\section*{Premises and notation}

An ion has $N$ electrons in one f shell ($l=3$, $0\le N\le 14$) outside closed shells, all with the same normalised radial function $R(r)$. Their Coulomb repulsion
\begin{equation}
\mathcal H=\sum_{i<j}h_{ij},\qquad h_{ij}=\frac{q_e^2}{4\pi\varepsilon_0 r_{ij}},
\end{equation}
is treated in first order, that is, it is diagonalised within the configuration $f^N$. Spin-dependent interactions are left out. The central field and the closed shells contribute an energy common to all terms of a configuration, which is dropped. Terms are written $^{2S+1}L$, with the letters S, P, D, F, G, H, I for $L=0,\dots,6$, and $M$ is the eigenvalue of $L_z$. Angular momenta are in units of $\hbar$, with Condon--Shortley phases.

With $r_<$ and $r_>$ the smaller and the larger of $r_1$ and $r_2$, the Slater integrals are
\begin{equation}\label{eq:slater}
F^k=\frac{q_e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^k}{r_>^{k+1}}\,R(r_1)^2R(r_2)^2\,r_1^2r_2^2\,dr_1\,dr_2 .
\end{equation}
Their reduced forms are
\begin{equation}\label{eq:reduced}
F_0=F^0,\qquad F_2=\frac{F^2}{15^2},\qquad F_4=\frac{F^4}{33^2},\qquad F_6=\Bigl(\frac{5}{429}\Bigr)^2F^6 ,
\end{equation}
and Racah's parameters are defined by
\begin{equation}\label{eq:racah}
\begin{aligned}
E^0&=F_0-10F_2-33F_4-286F_6, & E^1&=\tfrac79\,(10F_2+33F_4+286F_6),\\
E^2&=\tfrac19\,(F_2-3F_4+7F_6), & E^3&=\tfrac13\,(5F_2+6F_4-91F_6).
\end{aligned}
\end{equation}
Upper indices on $F$ and $E$ are labels. The repulsion is linear in the Slater integrals and is written
\begin{equation}\label{eq:ek}
\mathcal H=e_0E^0+e_1E^1+e_2E^2+e_3E^3 ,
\end{equation}
where the $e_k$ are angular operators. The problems determine their values on the terms of maximum spin, $S=N/2$ for $N\le7$ and $S=(14-N)/2$ for $N\ge7$.

\section*{Problem 1. The radial parameters}

Show that Eq.~\eqref{eq:ek} defines the $e_k$ uniquely, and that $E^1$ and $E^3$ are positive for every radial function.

\subsection*{Solution}

The linear system \eqref{eq:racah} has the inverse
\begin{equation}\label{eq:inverse}
\begin{aligned}
F_0&=E^0+\tfrac97E^1, & F_2&=\tfrac1{42}\,(E^1+143E^2+11E^3),\\
F_4&=\tfrac1{77}\,(E^1-130E^2+4E^3), & F_6&=\tfrac1{462}\,(E^1+35E^2-7E^3),
\end{aligned}
\end{equation}
as substitution confirms. Any linear form in the four Slater integrals is therefore a unique linear form in the four $E^k$.

The integrand of Eq.~\eqref{eq:slater} is non-negative and $r_</r_>\le1$, so $F^2\ge F^4\ge F^6>0$. The parameter $E^1$ is a sum of positive quantities. For $E^3$, drop the positive term in $F_4$ and replace $F^6$ by $F^2$:
\begin{equation}
3E^3>\Bigl[\frac1{45}-91\Bigl(\frac5{429}\Bigr)^2\Bigr]F^2>0 .
\end{equation}

\section*{Problem 2. The triplets of $f^2$}

Find the energies of the triplet terms of two f electrons in terms of the $E^k$.

\subsection*{Solution}

Two equivalent orbitals coupled to $L$ give a function with exchange symmetry $(-1)^L$. A triplet spin function is symmetric, so the Pauli principle requires $L=1,3,5$. The multipole expansion of $1/r_{12}$ and the Wigner--Eckart theorem for a scalar product of tensor operators give
\begin{equation}
E(f^2,L)=(-1)^L\sum_{k=0,2,4,6}49
\begin{pmatrix}3&k&3\\0&0&0\end{pmatrix}^{2}
\begin{Bmatrix}3&3&L\\3&3&k\end{Bmatrix}F^k .
\end{equation}
Inserting the $3j$ and $6j$ symbols and using Eq.~\eqref{eq:reduced}, we obtain
\begin{equation}
\begin{aligned}
E(^3\mathrm P)&=F_0+45F_2+33F_4-1287F_6,\\
E(^3\mathrm F)&=F_0-10F_2-33F_4-286F_6,\\
E(^3\mathrm H)&=F_0-25F_2-51F_4-13F_6 .
\end{aligned}
\end{equation}
The second line is $E^0$. Subtracting it from the first and third lines leaves $11$ and $-3$ times the same combination $5F_2+6F_4-91F_6=3E^3$. Hence
\begin{equation}\label{eq:triplets}
E(^3\mathrm P)=E^0+33E^3,\qquad E(^3\mathrm F)=E^0,\qquad E(^3\mathrm H)=E^0-9E^3 .
\end{equation}
Neither $E^1$ nor $E^2$ enters the interaction of two f electrons with parallel spins.

\section*{Problem 3. The algebra $G_2$ and its Casimir operator}

Define one-electron tensor operators of rank $k=0,\dots,6$ and their sums over the electrons by
\begin{equation}
\langle m|t^k_q|m'\rangle=(-1)^{3-m}\sqrt{2k+1}\begin{pmatrix}3&k&3\\-m&q&m'\end{pmatrix},
\qquad T^k_q=\sum_i t^k_q(i).
\end{equation}
The $t^k_q$ are orthonormal under the trace, and they are traceless for $k>0$.

(a) Show that the fourteen operators of ranks 1 and 5 close under commutation.

(b) Take as known that this algebra is $G_2$, that the f orbitals carry its seven-dimensional irreducible representation, whose non-zero weights are the six short roots, and that the long roots are the sums of two short roots at $60^\circ$. Find the dimension of each irreducible representation and the eigenvalue on it of
\begin{equation}\label{eq:Gamma}
\Gamma=3\,(T^1\!\cdot T^1+T^5\!\cdot T^5),\qquad T^k\!\cdot T^k=\sum_q(-1)^qT^k_qT^k_{-q}.
\end{equation}

\subsection*{Solution}

(a) By the recoupling rule for tensor operators within one shell, the part of rank $k''$ in $[t^k_q,t^{k'}_{q'}]$ is proportional to
\begin{equation}
\bigl[1-(-1)^{k+k'+k''}\bigr]\begin{Bmatrix}k&k'&k''\\3&3&3\end{Bmatrix}.
\end{equation}
Two odd ranks thus produce odd ranks. Since $t^1$ is proportional to the orbital angular momentum, a commutator with it preserves the rank of the other operator. For $k=k'=5$ the candidates are $k''=1,3,5$, and rank 3 is absent because
\begin{equation}
\begin{Bmatrix}5&5&3\\3&3&3\end{Bmatrix}=0 .
\end{equation}
The ranks 1 and 5 therefore close. The $T^k_q$ obey the same commutation rules, and the algebra contains $\mathbf L$.

(b) The weight of an orbital is the pair of its eigenvalues of $t^1_0$ and $t^5_0$. For $m=3,2,1$ these are proportional to $3,2,1$ and to $1,-4,5$ respectively; they vanish for $m=0$ and change sign with $m$. The weights of $m=3,2,1$ can thus be written $a$, $b$, $a-b$. All three are short roots. Giving them unit length fixes $a\cdot b=\frac12$.

Call a root positive when it raises $M$. The positive roots are then
\begin{equation}
a-b,\quad b,\quad a,\quad 2b-a,\quad 2a-b,\quad a+b ,
\end{equation}
and half their sum is $\rho=2a+b$. An irreducible representation $U=(u_1u_2)$ has the highest weight $\lambda=u_1a+u_2b$, with integers $u_1\ge u_2\ge0$. Its largest value of $M$ is
\begin{equation}\label{eq:Mmax}
M_{\max}=3u_1+2u_2 .
\end{equation}
Weyl's dimension formula, the product of $(\lambda+\rho)\cdot\alpha/(\rho\cdot\alpha)$ over the positive roots $\alpha$, becomes
\begin{equation}
\begin{aligned}
\dim U=\tfrac1{120}\,&(u_1-u_2+1)(u_1+2u_2+4)(2u_1+u_2+5)\\
&\times(u_2+1)(u_1+2)(u_1+u_2+3).
\end{aligned}
\end{equation}

The operator $\Gamma$ is the sum of squares over an orthonormal basis of the algebra. It is therefore a quadratic Casimir operator, with an eigenvalue proportional to $\lambda\cdot(\lambda+2\rho)$. For one electron $t^k\cdot t^k$ is a scalar of trace $2k+1$, so $\Gamma=3(3+11)/7=6$. This equals $\lambda\cdot(\lambda+2\rho)$ at $\lambda=a$, and the constant of proportionality is 1. Writing the eigenvalue of $\Gamma$ as $12g(U)$, we have
\begin{equation}\label{eq:g}
12g(U)=u_1^2+u_1u_2+u_2^2+5u_1+4u_2 .
\end{equation}
The four representations needed below are:
\begin{center}
\begin{tabular}{c|cccc}
$U$ & $(00)$ & $(10)$ & $(11)$ & $(20)$\\ \hline
$\dim U$ & 1 & 7 & 14 & 27\\
$M_{\max}$ & 0 & 3 & 5 & 6\\
$12g(U)$ & 0 & 6 & 12 & 14
\end{tabular}
\end{center}

\section*{Problem 4. Classification of the terms of maximum spin}

Find $L$ and $U$ for all terms of maximum spin with $N\le7$.

\subsection*{Solution}

The repulsion commutes with the total spin, so it suffices to take $M_S=S=N/2$. All spins then point up, and the orbital function belongs to the space $\Lambda^N$ of totally antisymmetric functions, of dimension $\binom7N$. By Eq.~\eqref{eq:Mmax} and $u_1\ge u_2\ge0$, each of the values $M_{\max}=0,3,5,6$ identifies a single representation.

For $N=0$ there is one S state, with $U=(00)$. For $N=1$ there is one F term, with $U=(10)$.

For $N=2$ the terms are P, F and H. The largest $M$ is 5, so $(11)$ occurs. The H term supplies 11 of its 14 states, and the other 3 are the P term. The remaining F term is $(10)$.

For $N=3$, count the sets of three different $m$ with the sum $M$:
\begin{center}
\begin{tabular}{c|ccccccc}
$M$ & 6 & 5 & 4 & 3 & 2 & 1 & 0\\ \hline
number of determinants & 1 & 1 & 2 & 3 & 4 & 4 & 5
\end{tabular}
\end{center}
The number of terms with a given $L$ is the count at $M=L$ minus that at $M=L+1$. This gives I, G, F, D and S, once each, with $13+9+7+5+1=35$ states. The largest $M$ is 6, so $(20)$ occurs. Besides the I term it has 14 states, and the one way to form 14 from the dimensions 9, 7, 5, 1 is $9+5$. Thus $(20)$ contains D, G and I. Of the remainder, F is $(10)$ and S is $(00)$.

The single state of $\Lambda^7$ is annihilated by the generators, since they are traceless. The antisymmetrised product of a function in $\Lambda^N$ with one in $\Lambda^{7-N}$ is then an invariant, non-degenerate pairing, and the two spaces carry dual representations. Dual representations have opposite weights. The weights of $\Lambda^N$ are symmetric under a change of sign, because those of one electron are. Hence $\Lambda^{7-N}$ has the same $U$ and $L$ as $\Lambda^N$, which settles $N=4,\dots,7$.

\section*{Problem 5. Energies in the first half of the shell}

Show that on the terms of maximum spin with $N\le7$ the repulsion can be expressed through
\begin{equation}\label{eq:Omega}
\Omega=\tfrac12\mathbf L^2-\Gamma,\qquad\text{with eigenvalues}\qquad \Omega(U,L)=\tfrac12L(L+1)-12g(U).
\end{equation}
Find the $e_k$ and the quartet energies of $f^3$.

\subsection*{Solution}

Both $\mathbf L^2$ and $\Gamma$ are quadratic in sums of one-electron operators. Expanding the squares separates $\Omega$ into one-electron parts and pair parts. Each one-electron part is $\frac12\cdot3\cdot4-6=0$. By Eq.~\eqref{eq:Gamma}, what remains is
\begin{equation}\label{eq:pairs}
\Omega=\sum_{i<j}\omega_{ij},\qquad
\omega_{ij}=\mathbf l_i\cdot\mathbf l_j-6\sum_{k=1,5}t^k(i)\cdot t^k(j).
\end{equation}
For two electrons $\Omega=\omega_{12}$. The classification of Problem 4 gives its eigenvalues on the antisymmetric pair states:
\begin{equation}
\omega(\mathrm P)=1-12=-11,\qquad \omega(\mathrm F)=6-6=0,\qquad \omega(\mathrm H)=15-12=3 .
\end{equation}
Multiplied by $-3$, these are the coefficients $33$, $0$, $-9$ of $E^3$ in Eq.~\eqref{eq:triplets}. On every antisymmetric orbital function of two f electrons, therefore,
\begin{equation}
h_{12}=E^0-3E^3\,\omega_{12}.
\end{equation}
A function in $\Lambda^N$ is antisymmetric in each pair of electrons, so this identity applies to each of the $N(N-1)/2$ pairs. Summing with Eq.~\eqref{eq:pairs} gives
\begin{equation}\label{eq:first}
\mathcal H=\tfrac12N(N-1)\,E^0-3\Omega\,E^3\qquad(N\le7,\ S=N/2).
\end{equation}
Comparison with Eq.~\eqref{eq:ek} yields $e_0=N(N-1)/2$, $e_1=e_2=0$ and $e_3=-3\Omega$. Equations \eqref{eq:g} and \eqref{eq:Omega} give the values:
\begin{center}
\begin{tabular}{c|c|c|r|r}
$N$ & $U$ & term & $\Omega$ & $e_3$\\ \hline
0, 7 & $(00)$ & S & $0$ & $0$\\ \hline
1, 6 & $(10)$ & F & $0$ & $0$\\ \hline
2, 5 & $(10)$ & F & $0$ & $0$\\
 & $(11)$ & P & $-11$ & $33$\\
 & $(11)$ & H & $3$ & $-9$\\ \hline
3, 4 & $(00)$ & S & $0$ & $0$\\
 & $(10)$ & F & $0$ & $0$\\
 & $(20)$ & D & $-11$ & $33$\\
 & $(20)$ & G & $-4$ & $12$\\
 & $(20)$ & I & $7$ & $-21$
\end{tabular}
\end{center}
Measured from $3E^0$, the quartets of $f^3$ lie at
\begin{equation}
^4\mathrm I:\ -21E^3,\qquad {}^4\mathrm S,\ {}^4\mathrm F:\ 0,\qquad {}^4\mathrm G:\ 12E^3,\qquad {}^4\mathrm D:\ 33E^3 .
\end{equation}

\section*{Problem 6. The second half of the shell}

Extend Eq.~\eqref{eq:first} to the terms of maximum spin with $N=7+n$, $1\le n\le7$.

\subsection*{Solution}

In a state with $M_S=S=(7-n)/2$, all seven spin-up orbitals are filled and $n$ electrons have spin down. The filled set is invariant under $G_2$, so $U$, $L$ and $\Omega$ are those of the $n$ spin-down electrons, whose orbital function lies in $\Lambda^n$. The repulsion preserves the spin projection of each electron and splits into three parts.

The spin-up electrons form $\Lambda^7$, where $\Omega=0$, and contribute $21E^0$ by Eq.~\eqref{eq:first}. The spin-down electrons contribute $\frac12n(n-1)E^0-3\Omega E^3$ by the same equation.

Between electrons of opposite spin there is no exchange term. The direct term is summed over the seven filled orbitals, and this sum removes the multipoles with $k>0$, which are traceless. Each spin-down electron thus gains the energy $7F_0$, whatever its orbital. By Eq.~\eqref{eq:inverse}, the third part is
\begin{equation}
7nF_0=n\,(7E^0+9E^1).
\end{equation}
The coefficients of $E^0$ add to $21+7n+\frac12n(n-1)=\frac12N(N-1)$. For every term of maximum spin and all $0\le N\le14$, the energy is therefore
\begin{equation}\label{eq:result}
E(f^N,U,L)=\tfrac12N(N-1)\,E^0+e_1E^1-3\bigl[\tfrac12L(L+1)-12g(U)\bigr]E^3 ,
\end{equation}
with
\begin{equation}\label{eq:e1}
e_2=0,\qquad
e_1=\begin{cases}0,&N\le7,\\ 9\,(N-7),&N>7.\end{cases}
\end{equation}
For $N>7$ the values of $U$, $L$ and $e_3$ are those listed in Problem 5 for $N-7$ electrons.

\section*{Problem 7. Ground terms and the tetrad pattern}

Take Hund's first rule as a premise, so that the ground term has maximum spin, and hold the $E^k$ fixed as $N$ varies. Find the ground-term energy $E_{\mathrm g}(N)$. Show that its departure from the parabola $\frac12N(N-1)E^0$ consists of four concave arcs of four members each.

\subsection*{Solution}

Since $E^3>0$, the lowest term of maximum spin has the smallest $e_3$. In each block of the table of Problem 5 this is the term of largest $L$, so Hund's second rule follows for these configurations. Denote its $e_3$ by $\tau_N$:
\begin{center}
\begin{tabular}{c|ccccccc}
$N$ & 1 & 2 & 3 & 4 & 5 & 6 & 7\\
ground term & $^2$F & $^3$H & $^4$I & $^5$I & $^6$H & $^7$F & $^8$S\\ \hline
$N$ & 8 & 9 & 10 & 11 & 12 & 13 & 14\\
ground term & $^7$F & $^6$H & $^5$I & $^4$I & $^3$H & $^2$F & $^1$S\\ \hline
$\tau_N$ & $0$ & $-9$ & $-21$ & $-21$ & $-9$ & $0$ & $0$
\end{tabular}
\end{center}
The ground terms thus carry $-(0,9,21,21,9,0,0)\,E^3$ for $N=1,\dots,7$, and the same sequence for $N=8,\dots,14$. With $\tau_0=0$, the departure from the parabola is
\begin{equation}
\Delta_N=E_{\mathrm g}(N)-\tfrac12N(N-1)E^0=9\max(N-7,0)\,E^1+\tau_NE^3 .
\end{equation}
Its curvature is measured by the second difference $\delta_N=\Delta_{N+1}-2\Delta_N+\Delta_{N-1}$. The term in $E^1$ is linear on each side of $N=7$ and contributes at that point alone. The table gives
\begin{equation}\label{eq:delta}
\delta_N=\begin{cases}
-9E^3,&N=1,\,6,\,8,\,13,\\
-3E^3,&N=2,\,5,\,9,\,12,\\
+12E^3,&N=3,\,4,\,10,\,11,\\
+9E^1,&N=7 .
\end{cases}
\end{equation}
A run of four consecutive points is concave when the second differences at its two inner points are negative. As $E^1$ and $E^3$ are positive, the concave runs are the four tetrads
\begin{equation}
N=0\text{--}3,\qquad N=4\text{--}7,\qquad N=7\text{--}10,\qquad N=11\text{--}14 .
\end{equation}
The second and third share the half-filled shell, where the cusp is set by $E^1$. The breaks between $N=3$ and $4$ and between $N=10$ and $11$, at one quarter and three quarters of the shell, are set by $E^3$.

Two equal troughs, of depth $21E^3$, mark these breaks when the ground-term coefficient $\tau_N$ is plotted against $N$, and their four flanks are the concave tetrads. The points give the part $\tau_NE^3$ of $\Delta_N$ in units of the fixed $E^3$, and the straight segments only guide the eye. The term $9\max(N-7,0)\,E^1$ is left out, so the cusp at the half-filled shell does not appear.

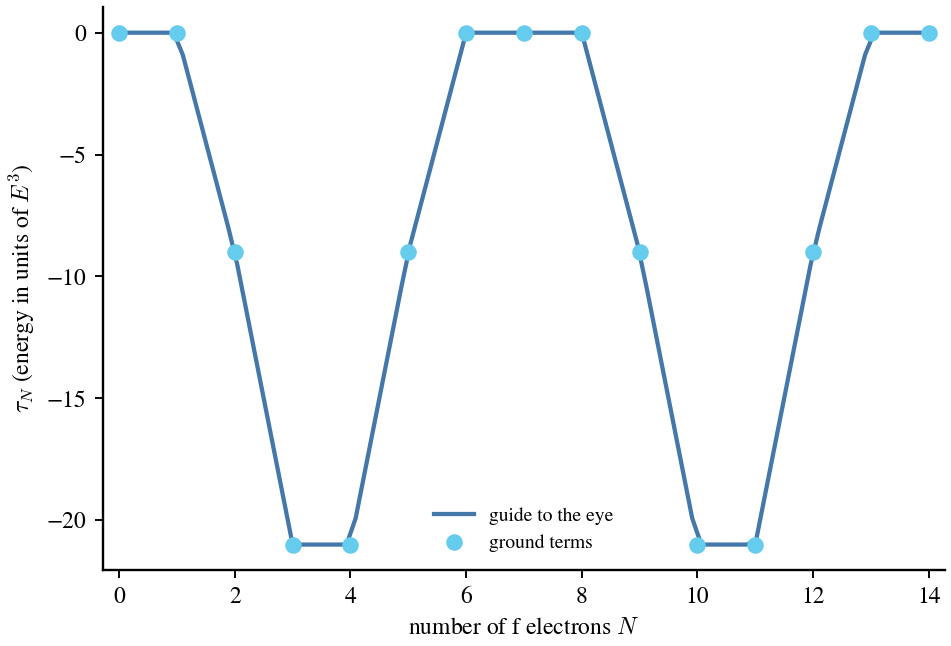

\section*{Problem 8. The quintets of Pm$^{3+}$ and Ho$^{3+}$}

Model Pm$^{3+}$ by the configuration $4f^4$ and Ho$^{3+}$ by $4f^{10}$, each outside closed shells.

(a) Find the quintet energies and the ratios of their intervals.

(b) Check the energy of $^5$I for both ions from single determinants, without using $G_2$.

(c) Evaluate the intervals for the following assumed model parameters: $F^2=9.0$ eV, $F^4=6.5$ eV, $F^6=4.5$ eV for Pm$^{3+}$, and $F^2=12.0$ eV, $F^4=8.5$ eV, $F^6=6.0$ eV for Ho$^{3+}$.

\subsection*{Solution}

(a) The maximum spin is $S=2$ in both configurations. The quintets of $f^4$ belong to $\Lambda^4$ and those of $f^{10}$ to $\Lambda^3$, so both sets consist of $^5$S, $^5$D, $^5$F, $^5$G and $^5$I. Equations \eqref{eq:result} and \eqref{eq:e1} give
\begin{equation}\label{eq:ions}
E(\mathrm{Pm}^{3+})=6E^0+e_3E^3,\qquad E(\mathrm{Ho}^{3+})=45E^0+27E^1+e_3E^3 ,
\end{equation}
where each ion has its own radial parameters and $e_3=-21,0,0,12,33$ for I, F, S, G, D. The terms in $E^0$ and $E^1$ cancel in the intervals. Above $^5$I, the pair $^5$F, $^5$S lies at $21E^3$, $^5$G at $33E^3$ and $^5$D at $54E^3$. For any radial function, the first-order intervals therefore satisfy
\begin{equation}
[E(^5\mathrm F)-E(^5\mathrm I)]:[E(^5\mathrm G)-E(^5\mathrm I)]:[E(^5\mathrm D)-E(^5\mathrm I)]=7:11:18 .
\end{equation}
The sum of $e_3$ weighted with $2L+1$ is $13(-21)+9\cdot12+5\cdot33=0$. The degenerate terms $^5$F and $^5$S thus lie at the centre of gravity of the quintets.

(b) In $f^4$ there is one determinant with $M=6$ and $M_S=2$. It has spin-up electrons in $m=3,2,1,0$ and belongs to $^5$I. Its energy is the sum over its six pairs. An antisymmetrised pair $(m,m')$ contains the pair term of odd $L$ with the weight $w_L=2\langle 3m,3m'|L,m+m'\rangle^2$. By Eq.~\eqref{eq:triplets}, its energy is $E^0+(33w_1-9w_5)E^3$. The Clebsch--Gordan coefficients give:
\begin{center}
\begin{tabular}{c|ccc|r}
$(m,m')$ & $w_1$ & $w_3$ & $w_5$ & $33w_1-9w_5$\\ \hline
$(3,2)$ & 0 & 0 & 1 & $-9$\\
$(3,1)$ & 0 & 0 & 1 & $-9$\\
$(2,1)$ & 0 & $2/3$ & $1/3$ & $-3$\\
$(3,0)$ & 0 & $1/3$ & $2/3$ & $-6$\\
$(2,0)$ & 0 & $1/3$ & $2/3$ & $-6$\\
$(1,0)$ & $3/7$ & $1/3$ & $5/21$ & $12$
\end{tabular}
\end{center}
The six rows add to $6E^0-21E^3$.

In $f^{10}$ the corresponding determinant has seven spin-up electrons and three spin-down electrons in $m=3,2,1$. The latter give the first three rows, $3E^0-21E^3$. The spin-up electrons fill each of the 21 antisymmetric pair states once and give $21E^0+(3\cdot33-11\cdot9)E^3=21E^0$. The pairs of opposite spin give $21F_0=21E^0+27E^1$. The total is $45E^0+27E^1-21E^3$. Both results agree with Eq.~\eqref{eq:ions}.

(c) Equations \eqref{eq:reduced} and \eqref{eq:racah} give the following values for the two models.
\begin{center}
\begin{tabular}{l|cc}
 & Pm$^{3+}$ model & Ho$^{3+}$ model\\ \hline
$E^3$ (meV) & 60.1 & 79.8\\
$E(^5\mathrm F)-E(^5\mathrm I)$ (eV) & 1.26 & 1.68\\
$E(^5\mathrm S)-E(^5\mathrm I)$ (eV) & 1.26 & 1.68\\
$E(^5\mathrm G)-E(^5\mathrm I)$ (eV) & 1.98 & 2.63\\
$E(^5\mathrm D)-E(^5\mathrm I)$ (eV) & 3.24 & 4.31\\
second difference $12E^3$ (eV) & 0.721 & 0.957
\end{tabular}
\end{center}
In the Ho$^{3+}$ model $E^1=0.796$ eV, and the term $27E^1=21.5$ eV shifts all five quintets equally. The quintet intervals of this model are those of the Pm$^{3+}$ model multiplied by the ratio of the two values of $E^3$, which is 1.33.

In the pattern of Eq.~\eqref{eq:delta}, Pm$^{3+}$ ($N=4$) opens the second tetrad and Ho$^{3+}$ ($N=10$) closes the third. Each has the second difference $12E^3$, evaluated with its own parameters held fixed, and each has the most negative ground-term coefficient of the series, $\tau_N=-21$. The $^5$I ground term lies $21E^3$ below the centre of gravity of the quintets, which is 1.26 eV in the Pm$^{3+}$ model and 1.68 eV in the Ho$^{3+}$ model.